Dear colleague,

Your silicon nitride interferometer has two identical couplers, and its two outputs have different dark levels. With suitable phase control the cross port can be nulled fully, while the bar port keeps a residue fixed by the coupler imbalance. Below I derive this in two ways and then put in your 55:45 splitting at 780 nm.

## Conventions and result

Light enters guide 1 with unit power. The bar port is the output of guide 1, the cross port that of guide 2. Each coupler is lossless and transfers the power fraction

$$K=\tfrac12+d,\qquad T=1-K=\tfrac12-d,\qquad |d|<\tfrac12,$$

to the other guide, so $T$ is the fraction that stays. Each arm transmits the power fraction $\eta$, with $0<\eta\le1$. Fields vary as $e^{-i\omega t}$, and the arms add phases $\phi_1$ and $\phi_2$. Their difference $\phi=\phi_1-\phi_2$ can be tuned over a full $2\pi$. The light is monochromatic, each guide carries one mode, and nothing is reflected.

The claim is

$$\min_\phi P_\times=0,\qquad \min_\phi P_==4d^2\,\eta ,$$

where $P_\times$ is the cross power and $P_=$ the bar power. The bar floor is thus $4d^2$ of the total output power $\eta$. It equals $4d^2$ of the input power when the arms are lossless, $\eta=1$.

## First derivation: interference of two paths

Let $C$ be the matrix that takes the two input amplitudes of a coupler to its two output amplitudes, with squared moduli equal to powers. A lossless coupler has a unitary $C$. Unit norm of the first column and of both rows gives

$$|C_{11}|^2=|C_{22}|^2=T,\qquad |C_{12}|^2=|C_{21}|^2=K .$$

The columns are also orthogonal:

$$C_{11}^*C_{12}+C_{21}^*C_{22}=0 .$$

Multiplying by $C_{11}C_{21}$ turns this into

$$T\,C_{12}C_{21}=-K\,C_{11}C_{22}.\qquad (1)$$

**Cross port.** Light reaches guide 2 by staying in the first coupler and crossing in the second, or by crossing first and staying afterwards. The amplitude is

$$X=\sqrt\eta\;C_{21}\left(C_{11}e^{i\phi_1}+C_{22}e^{i\phi_2}\right).$$

The two terms in the bracket have the same modulus $\sqrt T$. Write $\beta=\arg C_{11}-\arg C_{22}$ and $\psi=\phi+\beta$. Then

$$P_\times=|X|^2=2\eta KT\,(1+\cos\psi)=4\eta KT\cos^2\frac{\psi}{2}.$$

At $\psi=\pi$ this is zero, whatever the value of $d$.

**Bar port.** Light leaves guide 1 after staying twice or crossing twice:

$$B=\sqrt\eta\left(C_{11}^2e^{i\phi_1}+C_{12}C_{21}e^{i\phi_2}\right).$$

Equation (1) replaces $C_{12}C_{21}$ by $-(K/T)\,C_{11}C_{22}$, so that

$$B=\sqrt\eta\;C_{11}\left(C_{11}e^{i\phi_1}-\frac KT\,C_{22}e^{i\phi_2}\right).$$

The squared modulus is

$$P_==|B|^2=\eta\left(T^2+K^2-2TK\cos\psi\right).$$

Since $TK>0$ and $\cos\psi\le1$,

$$P_=\ \ge\ \eta\,(K-T)^2=4d^2\,\eta ,$$

with equality at $\psi=0$. This proves both parts of the claim.

The two expressions add up to $\eta(T+K)^2=\eta$, as power conservation after the arms demands. The origin of the asymmetry is now explicit. The two cross paths have equal weights $\sqrt{KT}$ and can cancel. The two bar paths have weights $T$ and $K$, which differ by $2|d|$ in modulus.

## Second derivation: rotations of a power vector

This route follows three real quantities through the device. For guide amplitudes $a_1,a_2$ define

$$S_1+iS_2=2a_1^*a_2,\qquad S_3=|a_1|^2-|a_2|^2,\qquad S_0=|a_1|^2+|a_2|^2 .$$

Take each coupler to be a pair of guides with equal propagation constants and a real coupling rate $\kappa(z)>0$. With the common propagation phase removed,

$$\frac{da_1}{dz}=i\kappa a_2,\qquad \frac{da_2}{dz}=i\kappa a_1 .$$

The product rule gives

$$\frac{d(a_1^*a_2)}{dz}=i\kappa\left(|a_1|^2-|a_2|^2\right),\qquad \frac{d|a_1|^2}{dz}=-\frac{d|a_2|^2}{dz}=-\kappa S_2 ,$$

and therefore

$$\frac{dS_1}{dz}=0,\qquad \frac{dS_2}{dz}=2\kappa S_3,\qquad \frac{dS_3}{dz}=-2\kappa S_2,\qquad \frac{dS_0}{dz}=0 .$$

These equations describe a rotation of $(S_1,S_2,S_3)$ about the first axis. Over the whole coupler the angle is $\theta=2\int\kappa\,dz$, and

$$S_2\to S_2\cos\theta+S_3\sin\theta,\qquad S_3\to S_3\cos\theta-S_2\sin\theta .\qquad (2)$$

**First coupler.** The input vector $(0,0,1)$ becomes $(0,\sin\theta,\cos\theta)$. Its third component is also the power difference $T-K$, hence

$$\cos\theta=-2d,\qquad \sin^2\theta=1-4d^2 .$$

**Arms.** The product $a_1^*a_2$ acquires the factor $\eta\,e^{-i\phi}$, and both powers acquire the factor $\eta$. The vector is now

$$\eta\,(\sin\theta\sin\phi,\ \sin\theta\cos\phi,\ \cos\theta),\qquad S_0=\eta .$$

**Second coupler.** Applying (2) again gives

$$S_3=\eta\left(\cos^2\theta-\sin^2\theta\cos\phi\right).$$

The bar power is $P_==(S_0+S_3)/2$. With $1=\cos^2\theta+\sin^2\theta$ it becomes

$$P_==\eta\left[\cos^2\theta+\sin^2\theta\,\sin^2\frac\phi2\right]=\eta\left[4d^2+(1-4d^2)\sin^2\frac\phi2\right].$$

The cross power is the rest of $S_0$:

$$P_\times=\eta\,(1-4d^2)\cos^2\frac\phi2 .$$

The second term of $P_=$ is non-negative and vanishes at $\phi=0$, which leaves the floor $4d^2\eta$. At $\phi=\pi$ the cross power vanishes and the bar port carries all of $\eta$.

In this coupler $C_{11}=C_{22}=\cos(\theta/2)$, so $\beta=0$ and $\psi=\phi$. Since $4KT=1-4d^2$, the two derivations give the same curves as well as the same minima.

## Your couplers

I take the cross-coupled fraction as $K=$ 0.55, so $d=$ 0.050. If your larger fraction is the one that stays, $d$ changes sign and every power above is unchanged. For the arms I use an assumed transmission $\eta=$ 0.9; the absolute powers below belong to this model. No material property of the nitride enters.

| Phase $\psi$ | Bar power / input | Cross power / input |
|---|---|---|
| $0$ | 0.00900 | 0.891 |
| $\pi/2$ | 0.455 | 0.446 |
| $\pi$ | 0.900 | 0 |

The extinction ratio of the bar port, its maximum divided by its minimum, is

$$\frac{\eta}{4d^2\eta}=\frac1{4d^2}.$$

The arm transmission cancels. In decibels the ratio is $-20\log_{10}(2|d|)$, which is 20 dB for your splitting. To reach 30 dB at the bar port, the couplers need $|d|\le$ 0.0158, that is, a splitting no more uneven than 51.6:48.4.

The full null at the cross port requires the correct phase. For a phase error $\varepsilon$ about $\psi=\pi$ the leakage is

$$P_\times=\eta\,(1-4d^2)\sin^2\frac\varepsilon2 .$$

It equals the bar floor when

$$\sin^2\frac{\varepsilon}{2}=\frac{4d^2}{1-4d^2},$$

which has a real solution for $8d^2\le1$. For your couplers the smallest positive solution is $\varepsilon=$ 0.201 rad. Taking 780 nm as the vacuum wavelength $\lambda$, a change $\Delta$ of the optical path difference shifts the phase by $2\pi\Delta/\lambda$. The phase error above then corresponds to a path error of 25.0 nm. Moving from the cross null to the bar minimum takes a path change of $\lambda/2$, or 390 nm.

Phase error $\varepsilon$, now measured for each port from its own minimum ($\psi=0$ for bar, $\psi=\pi$ for cross), is varied in the figure at fixed $K=$ 0.55 and $\eta=$ 0.9. The cross power falls to zero, while the bar power stops at its floor of 0.00900 of the input. The cross curve meets that floor at $|\varepsilon|=$ 0.201 rad.

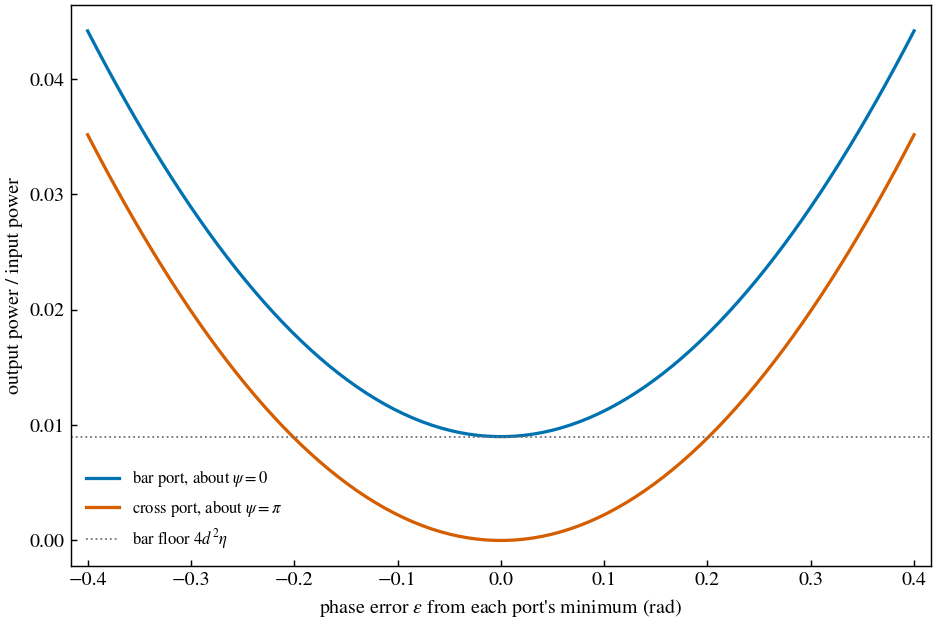

## What each route assumes

Both routes use linear propagation, the single-mode and monochromatic conditions, absence of reflections, equal arm transmission, and a phase tunable over $2\pi$.

**The first route** asks of the couplers that they be unitary and identical. It makes no statement about their interior: the guides may have unequal propagation constants, and the coupler phases may take any values that unitarity allows. These phases enter through $\beta$, which shifts the phase setting of the extrema and leaves their values alone.

**The second route** assumes more about the interior: equal propagation constants and a real, positive coupling rate, which may vary along the coupler. In return it yields the powers from a rotation, without composing transfer matrices or adding path amplitudes at the outputs.

The word "identical" carries weight in both. Suppose the second coupler has cross fraction $\tfrac12-d$ while the first keeps $\tfrac12+d$. The two bar paths then both have weight $\sqrt{1/4-d^2}$ and can cancel. The cross paths have weights $\tfrac12-d$ and $\tfrac12+d$, so the floor $4d^2\eta$ moves to the cross port. For your device, the port with the residual light therefore tells you whether the two coupler errors have equal or opposite signs, provided that their magnitudes are equal and nonzero and the other premises hold.